1. On the premises.

A nonrelativistic particle of mass m moves on the interval −a ≤ x ≤ a. The letter a is the half-width, so the well is L = 2a wide. The potential is zero inside, which fixes the zero of energy. The walls are impenetrable, which means that a wave function vanishes at x = ±a. The Hamiltonian is H = −(ħ²/2m) d²/dx² with these boundary conditions. A prime denotes d/dx, and an integral without limits runs from −a to a.

Call a real function ψ admissible if it is not identically zero, is the integral of its derivative (so that it has no jumps), has a square-integrable derivative, and vanishes at both walls. Its energy is defined as

E[ψ] = K/N, with K = (ħ²/2m) ∫ ψ′² dx and N = ∫ ψ² dx.  (1)

If ψ has a continuous second derivative, one integration by parts turns K into ∫ ψHψ dx, because the boundary term ψψ′ vanishes at the walls. Definition (1) is then the expectation value of H, and it remains meaningful for functions with a corner. A constant factor in ψ cancels between K and N, so a trial function need not be normalised.

The task is to evaluate (1) for ψ = a^p − |x|^p, to prove that the result lies above the ground-state energy, and to find the exponent p that brings it closest.

2. On the level that is to be bounded.

A solution of Hφ = Eφ that vanishes at x = −a is, for E < 0, a hyperbolic sine of a multiple of x + a, and for E = 0 a multiple of x + a. Neither has a second zero, so neither fits the other wall. For E = ħ²k²/(2m) > 0 the solution is sin[k(x + a)], and it vanishes at x = a when 2ka is a multiple of π. The normalised eigenfunctions and their energies are

φₙ = a^(−1/2) sin[kₙ(x + a)], kₙ = nπ/(2a), n = 1, 2, 3, …,

Eₙ = n²E₁, E₁ = π²ħ²/(8ma²).  (2)

For odd n the function φₙ is even in x, and for even n it is odd. The ground state is φ₁ = a^(−1/2) cos[πx/(2a)]. The 8 in the denominator belongs to the half-width: in terms of the full width, E₁ = π²ħ²/(2mL²).

3. On why a trial energy is an upper bound.

The proof must not apply H to ψ, since an admissible function need not have a second derivative. Two Fourier series avoid that step. The sines φₙ form a complete orthonormal set on the interval. So do the cosines χₙ = a^(−1/2) cos[kₙ(x + a)], n ≥ 1, together with the constant χ₀ = (2a)^(−1/2). Expand ψ in the sines and ψ′ in the cosines, with coefficients

cₙ = ∫ φₙψ dx, dₙ = ∫ χₙψ′ dx.

The coefficient d₀ is proportional to ψ(a) − ψ(−a), which is zero. For n ≥ 1, integrate by parts and use χₙ′ = −kₙφₙ:

dₙ = χₙ(a)ψ(a) − χₙ(−a)ψ(−a) + kₙ ∫ φₙψ dx = kₙcₙ.

Both ψ and ψ′ are square-integrable, so Parseval's theorem applies to each. It gives N = Σ cₙ² and ∫ ψ′² dx = Σ kₙ²cₙ². With the weights wₙ = cₙ²/N, which are non-negative and add up to 1, definition (1) becomes

E[ψ] = Σ wₙEₙ.  (3)

Subtract E₁ = Σ wₙE₁ from both sides:

E[ψ] − E₁ = E₁ Σ wₙ(n² − 1) ≥ 0.  (4)

Every term is non-negative. Equality requires wₙ = 0 for all n ≥ 2, that is, ψ proportional to φ₁. This is the variational principle for the well, proved for all admissible functions.

4. On why the trial must vanish at the walls.

The wall condition entered the proof when the boundary terms in d₀ and dₙ were dropped. Without it the conclusion is false: a constant function has K = 0, and (1) would assign it an energy below E₁.

To see the price of meeting the condition, take a function equal to 1 in the middle that falls linearly to zero over a distance b ≤ a at each wall. Each ramp contributes 1/b to ∫ ψ′² dx and b/3 to N, while the plateau contributes 2(a − b) to N. Hence

E = 3ħ²/[2mb(3a − 2b)].

As b → 0 the function tends to the constant at every interior point, yet its energy grows without limit. A trial that is cut off abruptly at the wall therefore cannot be assigned the energy of its smooth interior part.

5. On the choice of the family, and on the allowed exponents.

An odd trial has c₁ = 0, so by (3) its energy is at least E₂ = 4E₁. To approach E₁ we take an even function that, like φ₁, has no node inside the well:

ψ = a^p − |x|^p for |x| ≤ a.  (5)

The absolute value is needed. Without it, the choice p = 3 would give ψ(−a) = 2a³ and violate the wall condition. With it, p may be any positive real number. The function is a triangle for p = 1 and a parabola for p = 2. It is a single polynomial across the well when p is an even integer, but nothing below requires this.

For p = 0 the function vanishes identically, and for p < 0 it is unbounded at the origin. For p > 0 it is continuous, and for x ≠ 0 its derivative is

ψ′ = −p sgn(x) |x|^(p−1).

The square of this derivative goes as |x|^(2p−2), which is integrable at the origin when 2p − 2 > −1 and not otherwise. The trial is thus admissible for

p > 1/2.  (6)

The range includes the exponents 1/2 < p < 1, for which ψ has a cusp with infinite slope at the origin.

6. On the dependence on m and a.

Write t = |x|/a, so that ψ = a^p(1 − t^p). The factor a^p cancels in (1), and so does the factor a from each element dx. The two derivatives in K leave 1/a². The trial energy must therefore have the form

E(p) = ε f(p), with ε = ħ²/(4ma²),  (7)

where f is a pure number that depends on p alone. The factor 4 in the unit ε is a convention. In this unit the ground-state energy is E₁ = (π²/2)ε, and the ratio of the trial energy to it is

R(p) = E(p)/E₁ = 2f(p)/π².

Before any integral has been done, it follows that the best exponent and the fractional error are the same for every mass and every width.

7. On the two integrals.

Both integrands are even, so each integral is twice that over 0 ≤ x ≤ a. For the norm, expand the square and integrate term by term:

N = 2a^(2p+1) ∫₀¹ (1 − 2t^p + t^(2p)) dt = 2a^(2p+1) [1 − 2/(p + 1) + 1/(2p + 1)].

Over the common denominator (p + 1)(2p + 1), the numerator of the bracket is

(2p² + 3p + 1) − (4p + 2) + (p + 1) = 2p².

The constant and linear terms cancel, which leaves

N = 4p²a^(2p+1)/[(p + 1)(2p + 1)].  (8)

For the kinetic term, the sign function disappears on squaring:

∫ ψ′² dx = 2p² ∫₀ᵃ x^(2p−2) dx = 2p²a^(2p−1)/(2p − 1).

The lower limit contributes nothing because 2p − 1 > 0, which is condition (6). Multiplying by ħ²/2m gives

K = (ħ²/m) p²a^(2p−1)/(2p − 1).  (9)

In the quotient of (9) and (8) the factor p² cancels and the powers of a combine to 1/a², as comment 6 requires:

E(p) = [(p + 1)(2p + 1)/(2p − 1)] ħ²/(4ma²), p > 1/2.  (10)

The square bracket is the function f(p) of (7).

8. On what happens if the second derivative is used instead.

For x ≠ 0 the trial has ψ″ = −p(p − 1)|x|^(p−2). It is tempting to insert this into −∫ ψψ″ dx and to ignore the point x = 0. To test that step, remove the interval |x| < η and integrate by parts on the two pieces that remain. The walls contribute nothing, but the two inner ends do:

∫ ψ′² dx = −∫ ψψ″ dx + B (integrals over η < |x| < a),

B = −2ψ(η)ψ′(η) = 2pη^(p−1)(a^p − η^p).

For p > 1, B tends to zero with η, and the two forms agree. Direct integration confirms it:

−∫ ψψ″ dx = 2p(p − 1)a^(2p−1) [1/(p − 1) − 1/(2p − 1)] = 2p²a^(2p−1)/(2p − 1).

For p = 1, ψ″ is zero on both sides of the origin, and ignoring that point would give the energy zero, in contradiction with (4). Here B tends to 2a and supplies the whole integral. Equivalently, the slope jumps by −2 at the origin, so ψ″ = −2δ(x) with δ the Dirac delta function, and −∫ ψψ″ dx = 2ψ(0) = 2a.

For 1/2 < p < 1, B tends to +∞ and the integral of −ψψ″ tends to −∞, while their sum stays finite. The first-derivative form (1) covers all three cases with one calculation.

9. On the parabola.

Setting p = 2 in (10) gives f = 3·5/3 = 5, so

E(2) = 5ħ²/(4ma²), R(2) = 10/π² = 1.0132.  (11)

The parabola lies 1.3 percent above the ground state. The triangle has f(1) = 6 and R(1) = 12/π², an excess of 21.6 percent.

The value (11) can be recovered from the weights in (3), which also shows where the excess comes from. The parabola is smooth and has ψ″ = −2. Write φₙ = −φₙ″/kₙ² and move both derivatives onto ψ. The boundary terms vanish because φₙ and ψ are both zero at the walls, so

cₙ = (2/kₙ²) ∫ φₙ dx = 2[1 − (−1)ⁿ]/(kₙ³√a).

This is zero for even n, as parity demands. For odd n, divide its square by N = 16a⁵/15, the value of (8) at p = 2:

wₙ = 960/(nπ)⁶.

The sum of 1/n⁴ over odd n is π⁴/96. Therefore R(2) = Σ wₙn² = (960/π⁶)(π⁴/96) = 10/π², in agreement with (11). The ground state carries the weight w₁ = 0.99856. The state n = 3 carries w₃ = 0.00137, and its term 8w₃ in (4) accounts for 83 percent of the excess.

10. On the minimum, and on the root that is discarded.

Inequality (4) holds for every admissible p, so the lowest value of (10) is the best bound that the family offers. Differentiating the quotient gives

df/dp = [(4p + 3)(2p − 1) − 2(2p² + 3p + 1)]/(2p − 1)² = (4p² − 4p − 5)/(2p − 1)².

The numerator vanishes at p = (1 ± √6)/2. The lower root is negative and violates (6). Inserting it into (10) would give R = (5 − 2√6)/π² = 0.0102, which is less than 1. This does not contradict (4): for that exponent the integral K diverges, and (10) is not the energy of the function (5). The admissible root is

p₀ = (1 + √6)/2 = 1.725.  (12)

A vanishing derivative does not by itself establish a minimum. To settle the matter, put u = 2p − 1, which is positive throughout the range (6). Then p + 1 = (u + 3)/2 and 2p + 1 = u + 2, so

f = (u + 3)(u + 2)/(2u) = 5/2 + u/2 + 3/u.

Completing the square by means of u/2 + 3/u = √6 + (u − √6)²/(2u), and returning to p, we obtain

f(p) = (5 + 2√6)/2 + 2(p − p₀)²/(2p − 1).

The last term is positive for every admissible p other than p₀. Hence p₀ gives the global minimum of the family, and

E(p₀) = (5 + 2√6) ħ²/(8ma²), R(p₀) = (5 + 2√6)/π² = 1.0030.  (13)

The excess is now 0.30 percent, smaller than that of the parabola by a factor of 4.4.

The form in u also displays the two effects that compete. The term 3/u diverges as p → 1/2, where the cusp at the centre becomes too sharp for ψ′ to be square-integrable. The term u/2 diverges as p → ∞, where 1 − t^p tends to a constant with a steep drop at each wall, as in comment 4.

11. On why the best exponent is not 2, and why the bound is not reached.

Scale the ground state and the trial to unit height. Near the centre the cosine falls quadratically, a power that the trial reproduces for p = 2. At the walls the cosine has a slope of magnitude π/(2a), and the trial has p/a, so the slopes agree for p = π/2. No single exponent meets both conditions, and the optimum (12) lies between the two values. The exponents that improve on the parabola can be read from

f(p) − 5 = (2p − 3)(p − 2)/(2p − 1).

This is negative for 3/2 < p < 2. The exponents 3/2 and 2 give the same energy although the functions differ, so a trial energy does not determine the trial function.

How closely must the exponent be chosen to give a good bound? The plot shows the excess R(p) − 1 from (10), which is the same for every m and a, on a logarithmic scale, with the levels of the triangle and the parabola marked. The curve lies below the parabola's 1.3 percent only for 3/2 < p < 2, reaches its minimum of 0.30 percent at p₀ = 1.725, and rises on both sides, more steeply toward small p.

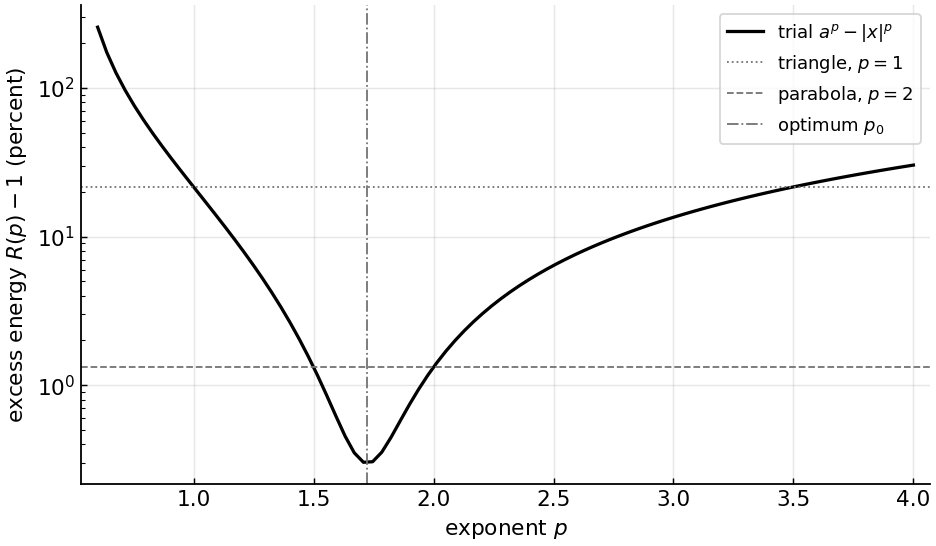

Equality in (4) would require the trial to obey ψ″ = −k₁²ψ for 0 < x < a. As x → a the right side tends to zero, while the left side tends to −p(p − 1)a^(p−2). This forces p = 1. But the triangle has ψ″ = 0 at points where ψ ≠ 0, so it fails as well. No member of the family is the ground state, and E(p) > E₁ strictly for all p > 1/2.

12. On what the energy says about the wave function.

Write a trial as φ₁ + sg, where g is admissible, normalised and orthogonal to φ₁, and s is a real number. Then N = 1 + s². The cross term in K vanishes, since an integration by parts gives ∫ φ₁′g′ dx = k₁² ∫ φ₁g dx = 0. Therefore

E[φ₁ + sg] − E₁ = (E[g] − E₁) s²/(1 + s²).

For a fixed g, an error of first order in the function produces an error of second order in the energy.

Conversely, the excess energy limits the admixture of excited states. The trial (5) is even, so wₙ = 0 for even n, and every remaining excited state has n² − 1 ≥ 8. Equation (4) then gives R − 1 ≥ 8(1 − w₁), or

1 − w₁ ≤ (R − 1)/8.  (14)

For the optimum, (14) limits the total weight of the excited states to 3.7 × 10⁻⁴. Numerical integration of c₁ gives 1 − w₁ = 1.2 × 10⁻⁴, within that limit.

The distance D between the normalised trial and the ground state is defined by D² = ∫ (ψ/√N − φ₁)² dx. Both functions are positive inside the well, so c₁ > 0, and expanding the square gives D² = 2(1 − √w₁). This yields D = 0.038 for the parabola and D = 0.011 for the optimum. In each case D is larger than the fractional energy error R − 1.

13. On the size of these energies in a thin film.

Consider a model of a silicon-on-insulator film of thickness L = 5 nm, with x along the film normal. Assume that the envelope function of an electron obeys the effective-mass equation of a single parabolic valley, with the longitudinal axis of the valley along x. Assume also that the band edge is flat inside the film and that both interfaces are impenetrable. The longitudinal mass is an assumed parameter, m = 0.92 mₑ, where mₑ is the free-electron mass. Energies are measured from the band edge, and the numbers that follow belong to this model.

The motion in the plane of the film separates from that along x. A plane wave with in-plane wave number q adds ħ²q²/(2mₜ) to the energy, where mₜ is a positive transverse mass. This term is least, and zero, at q = 0. The bottom of the lowest subband is therefore the level E₁ of (2), whatever the value of mₜ.

The half-width is a = 2.5 nm, and the energy unit of (7) is ε = 3.313 meV. Equation (2) puts the subband bottom at E₁ = 16.35 meV. Equation (10) gives the following upper bounds.

Triangle, p = 1: E = 19.88 meV, too high by 3.53 meV.

Parabola, p = 2: E = 16.57 meV, too high by 0.216 meV.

Optimum, p = 1.725: E = 16.40 meV, too high by 0.0487 meV.

Since E₁ varies as 1/L², a trial energy RE₁ equals the ground level of a thinner film, of thickness L/√R. The error of the parabola thus has the same effect on the subband bottom as thinning the model film by 0.033 nm, and the error of the optimum has the same effect as thinning it by 0.0074 nm.